# How long does a stripped boron dimer take to fly apart?

**Student:** A singly charged boron dimer ion, B$_2^+$, in a beam loses an electron and becomes two B$^+$ ions. They repel, so they fly apart. I want the time until their separation has grown by some factor, and the distance the beam covers meanwhile. Surely that is one line: force over mass gives the acceleration, and the acceleration gives the time?

**Lecturer:** The force changes as soon as the ions move, so one line won't do. Let us fix the premises first.

1. The fragments are point charges $q_1$ and $q_2$ of the same sign, with masses $m_1$ and $m_2$.
2. They move in vacuum by Newton's laws, and the Coulomb force between them is the sole force.
3. At $t=0$ their separation is $r_0$ and they are at rest relative to each other. Their common velocity is the beam velocity $\mathbf V$.

I use SI units and write

$$K=\frac{q_1q_2}{4\pi\varepsilon_0}>0,\qquad M=m_1+m_2,\qquad \mu=\frac{m_1m_2}{M}.$$

We seek the time $t(x)$ at which the separation equals $x r_0$, with $x\ge 1$.

**Student:** I object to the first premise. B$^+$ still has four electrons. It is no point.

**Lecturer:** Premise 1 replaces each ion by its net charge, placed at its centre. By Gauss's law, two rigid, spherically symmetric charge distributions that don't overlap exert the same force on each other as two such points. So the premise covers that case too. What we compute belongs to this model.

## From two bodies to one

**Student:** Fine. But two ions in a moving beam means six coordinates.

**Lecturer:** Most of them drop out. Let $\mathbf r=\mathbf r_1-\mathbf r_2$ and $r=|\mathbf r|$. The equations of motion are

$$m_1\ddot{\mathbf r}_1=\frac{K\mathbf r}{r^3},\qquad m_2\ddot{\mathbf r}_2=-\frac{K\mathbf r}{r^3}.$$

Add them. With the centre of mass $\mathbf R=(m_1\mathbf r_1+m_2\mathbf r_2)/M$ you get $M\ddot{\mathbf R}=0$, so the centre of mass keeps the velocity $\mathbf V$. Now divide each equation by its mass and subtract:

$$\ddot{\mathbf r}=\left(\frac1{m_1}+\frac1{m_2}\right)\frac{K\mathbf r}{r^3}=\frac{K\mathbf r}{\mu r^3}.$$

The beam velocity has vanished from the relative motion.

**Student:** Why the reduced mass? Each boron ion has mass $m$, and each one feels the full force $K/r^2$. I would put $m$ there.

**Lecturer:** You may, if you also use the right distance. For equal masses each ion sits $r/2$ from the centre of mass. Newton's law for one ion along the line joining them then reads $m\ddot r/2=K/r^2$. That is $\mu\ddot r=K/r^2$ with $\mu=m/2$. Your mass belongs to the coordinate $r/2$, and the reduced mass belongs to $r$.

**Student:** You just said "along the line joining them". Who says that line doesn't turn?

**Lecturer:** The start from rest does. Take the relative angular momentum $\mathbf L=\mu\,\mathbf r\times\dot{\mathbf r}$. Its rate of change is

$$\dot{\mathbf L}=\mu\,\dot{\mathbf r}\times\dot{\mathbf r}+\mathbf r\times\mu\ddot{\mathbf r}=0,$$

because the first product has two equal factors and the force is parallel to $\mathbf r$. At $t=0$ we have $\dot{\mathbf r}=0$, so $\mathbf L=0$ at every later time. The unit vector $\mathbf n=\mathbf r/r$ obeys

$$\dot{\mathbf n}=\frac{\dot{\mathbf r}}{r}-\frac{\mathbf r(\mathbf r\cdot\dot{\mathbf r})}{r^3}=\frac{(\mathbf r\times\dot{\mathbf r})\times\mathbf r}{r^3}=\frac{\mathbf L\times\mathbf r}{\mu r^3}=0.$$

So $\mathbf n$ is fixed, and a single scalar equation remains:

$$\mu\ddot r=\frac{K}{r^2},\qquad r(0)=r_0,\qquad \dot r(0)=0.$$

## The speed at each separation

**Student:** That is a nonlinear second-order equation. I don't see a solution $r(t)$.

**Lecturer:** We don't need $r(t)$. You asked for the time at a given separation, which is the inverse function. Multiply by $\dot r$. The left side becomes the derivative of $\tfrac12\mu\dot r^2$, and the right side becomes the derivative of $-K/r$. Integrating from the start gives

$$\tfrac12\mu\dot r^2=K\left(\frac1{r_0}-\frac1r\right).$$

The acceleration is positive and the initial relative speed is zero, so $\dot r>0$ for $t>0$ and we take the positive root. The speed also keeps growing, so $r$ passes every value above $r_0$, each one once. Hence $t(x)$ is well defined.

Measure the separation by $s=r/r_0$ and define

$$t_0=\sqrt{\frac{\mu r_0^3}{2K}}.$$

Then the energy equation becomes

$$\frac{ds}{dt}=\frac1{t_0}\sqrt{\frac{s-1}{s}}.$$

**Student:** Now I have you. At $s=1$ the right side is zero. The pair starts at $s=1$, so it stays there for ever. Constant $s=1$ solves your equation.

**Lecturer:** It solves this first-order equation, but it doesn't solve $\mu\ddot r=K/r^2$, which demands the acceleration $K/(\mu r_0^2)$ at the start. The false solution came in when we multiplied by $\dot r$, since that product vanishes whenever $\dot r=0$. The second-order equation throws it out.

**Student:** Then you still divide by zero when you separate the variables.

**Lecturer:** So start a little later, at a time $\tau>0$, when $s(\tau)>1$. Separation is allowed from there on:

$$t(x)-\tau=t_0\int_{s(\tau)}^{x}\sqrt{\frac{s}{s-1}}\,ds.$$

Now let $\tau\to0$, so that $s(\tau)\to1$. Near the lower limit the integrand grows like $(s-1)^{-1/2}$, whose integral converges. Therefore

$$t(x)=t_0F(x),\qquad F(x)=\int_1^x\sqrt{\frac{s}{s-1}}\,ds.$$

## The integral

**Student:** And this has a closed form?

**Lecturer:** Substitute $s=\cosh^2u$ with $u\ge0$. Then $s-1=\sinh^2u$ and $ds=2\cosh u\,\sinh u\,du$. The root equals $\cosh u/\sinh u$, so the troublesome $\sinh u$ cancels. Let $u_x$ be the upper limit, defined by $\cosh u_x=\sqrt x$. Then

$$F(x)=\int_0^{u_x}2\cosh^2u\,du=\int_0^{u_x}(1+\cosh2u)\,du=u_x+\sinh u_x\cosh u_x.$$

To return to $x$, use $\sinh u_x=\sqrt{x-1}$. Since $e^{u_x}=\cosh u_x+\sinh u_x$, we also have $u_x=\ln(\sqrt x+\sqrt{x-1})$. The result is

$$\boxed{t(x)=\sqrt{\frac{\mu r_0^3}{2K}}\left[\sqrt{x(x-1)}+\ln\!\left(\sqrt x+\sqrt{x-1}\right)\right]}$$

**Student:** I don't trust substitutions I didn't choose. Can I check it without $\cosh$?

**Lecturer:** Differentiate. The two terms give

$$\frac{2x-1}{2\sqrt{x(x-1)}}+\frac{1}{2\sqrt{x(x-1)}}=\frac{x}{\sqrt{x(x-1)}}=\sqrt{\frac{x}{x-1}}.$$

That is the integrand at $s=x$. The bracket also vanishes at $x=1$, so it is the required integral.

## Two quick estimates and what they miss

**Student:** I still like my one-line answer. Take the initial acceleration and keep it constant.

**Lecturer:** Then $(x-1)r_0=\tfrac12\,[K/(\mu r_0^2)]\,t^2$, which gives

$$t_a=2t_0\sqrt{x-1}.$$

**Student:** Or I take the final speed. As $r\to\infty$ the energy equation gives $\dot r\to\sqrt{2K/(\mu r_0)}$, which is $r_0/t_0$. At that speed the pair needs

$$t_b=(x-1)t_0.$$

Which one is right?

**Lecturer:** For $x>1$ both are too short, and their sum is too long. Write the integrand as

$$\sqrt{\frac{s}{s-1}}=\sqrt{1+a},\qquad a=\frac1{s-1}>0.$$

This root is larger than $\sqrt a$ and larger than $1$. It is smaller than $1+\sqrt a$, because the square of $1+\sqrt a$ is $1+a+2\sqrt a$. Integrate the three bounds from $1$ to $x$ and multiply by $t_0$. The integral of $\sqrt a$ yields $t_a$, and the integral of $1$ yields $t_b$. Hence

$$\max(t_a,t_b)<t(x)<t_a+t_b.$$

**Student:** So my estimates both survive, as bounds. Does the first one become right for a short flight?

**Lecturer:** Yes, in the limit. As $x\to1$ the ratio $t_b/t_a=\tfrac12\sqrt{x-1}$ tends to zero. Divide the inequality by $t_a$, and $t/t_a$ is squeezed to $1$.

**Student:** And for a long flight $t_b$ wins, by the same argument?

**Lecturer:** The ratio $t/t_b$ does tend to $1$ as $x\to\infty$, since $t_a/t_b\to0$. The difference is another matter. For large $x$,

$$\sqrt{x(x-1)}=x-\tfrac12+O(1/x),$$

$$\ln(\sqrt x+\sqrt{x-1})=\tfrac12\ln x+\ln2+O(1/x).$$

Add these and subtract $x-1$:

$$\frac{t(x)-t_b}{t_0}=\tfrac12\ln(4x)+\tfrac12+O(1/x).$$

The delay relative to a pair that had its final speed from the start grows without bound, though as a logarithm.

The two estimates and their sum are compared here with the exact time, each divided by $t(x)$, so that the curves hold for any charges, masses and $r_0$. The constant-acceleration estimate is good on the left and the final-speed estimate on the right. They cross at $x=5$, where each gives only 0.68 of the exact time.

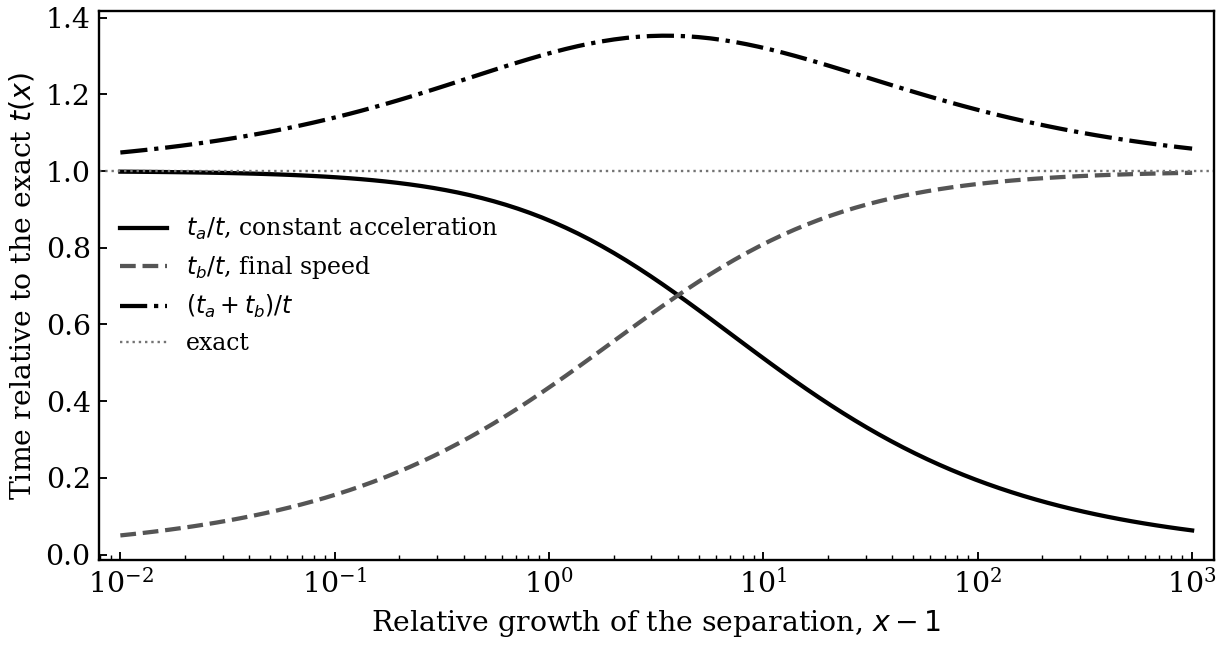

## The distance along the beam

**Student:** Now the distance. I multiply $t$ by the beam speed. But the explosion releases energy, so shouldn't the beam speed go up?

**Lecturer:** The centre of mass moves at constant $\mathbf V$, as we found by adding the equations of motion. The released energy goes into the relative motion. You can see it in the kinetic energy of the pair, which splits as

$$\tfrac12m_1\dot{\mathbf r}_1^2+\tfrac12m_2\dot{\mathbf r}_2^2=\tfrac12MV^2+\tfrac12\mu\dot r^2.$$

The first term is constant and the second one grows. So the centre of mass covers

$$D(x)=V\,t(x).$$

**Student:** The centre of mass is an empty point between the ions. How far does an ion travel?

**Lecturer:** Solve the definitions of $\mathbf R$ and $\mathbf r$ for the positions: $\mathbf r_1=\mathbf R+(m_2/M)\mathbf r$ and $\mathbf r_2=\mathbf R-(m_1/M)\mathbf r$. Since $\mathbf r$ changes by $(x-1)r_0\mathbf n$, the displacements are

$$\Delta\mathbf r_1=\mathbf Vt+\frac{m_2}{M}(x-1)r_0\,\mathbf n,\qquad \Delta\mathbf r_2=\mathbf Vt-\frac{m_1}{M}(x-1)r_0\,\mathbf n.$$

If the pair is perpendicular to the beam, each ion advances by $D$ along the beam and moves sideways as well. If the pair lies along the beam and the masses are equal, the leading ion advances by $D+\tfrac12(x-1)r_0$ and the trailing one by $D-\tfrac12(x-1)r_0$.

**Student:** An implanter is set by energy, not by speed. What do I put in for $V$?

**Lecturer:** Let $E$ be the kinetic energy of the whole pair just after stripping. The relative speed is zero then, so $E=\tfrac12MV^2$ and $V=\sqrt{2E/M}$. For two ions of equal mass $m$ we have $M=2m$ and $\mu=m/2$. Insert both:

$$D(x)=\sqrt{\frac{E}{m}}\,\sqrt{\frac{m r_0^3}{4K}}\;F(x)=\frac12\sqrt{\frac{E r_0^3}{K}}\;F(x).$$

**Student:** The mass is gone! I expected heavy ions to separate later.

**Lecturer:** They do separate later, since $t\propto\sqrt m$. At the same energy they also fly more slowly, since $V\propto1/\sqrt m$. The two factors cancel in the distance.

## Two B$^+$ ions

**Student:** Then give me numbers for the boron pair.

**Lecturer:** Take two $^{11}$B$^+$ ions of mass 11.009 amu each, so $q_1=q_2=e$. The pair has a total kinetic energy of 2000 eV just after stripping, and we ask for $x=$ 10. For the initial separation I use an assumed model value, $r_0=$ 0.16 nm.

| Quantity | Value |
|---|---|
| Time scale $t_0$ | 9.01 × 10⁻¹⁵ s |
| Bracket $F(x)$ | 11.3 |
| Separation time $t=t_0F$ | 1.02 × 10⁻¹³ s |
| Beam speed $V$ | 1.32 × 10⁵ m/s |
| Distance $D=Vt$ | 13.5 nm |

**Student:** Let me test that against my two estimates. Constant acceleration gives $t_a=$ 5.40 × 10⁻¹⁴ s, and the final speed gives $t_b=$ 8.11 × 10⁻¹⁴ s. Their sum is 1.35 × 10⁻¹³ s.

**Lecturer:** The separation time exceeds each estimate and stays below the sum, as the inequality requires. With the pair aligned along the beam, the leading ion advances by 14.2 nm and the trailing ion by 12.8 nm. In this model, then, the centre of mass travels 13.5 nm while the separation grows from 0.16 nm to 1.60 nm.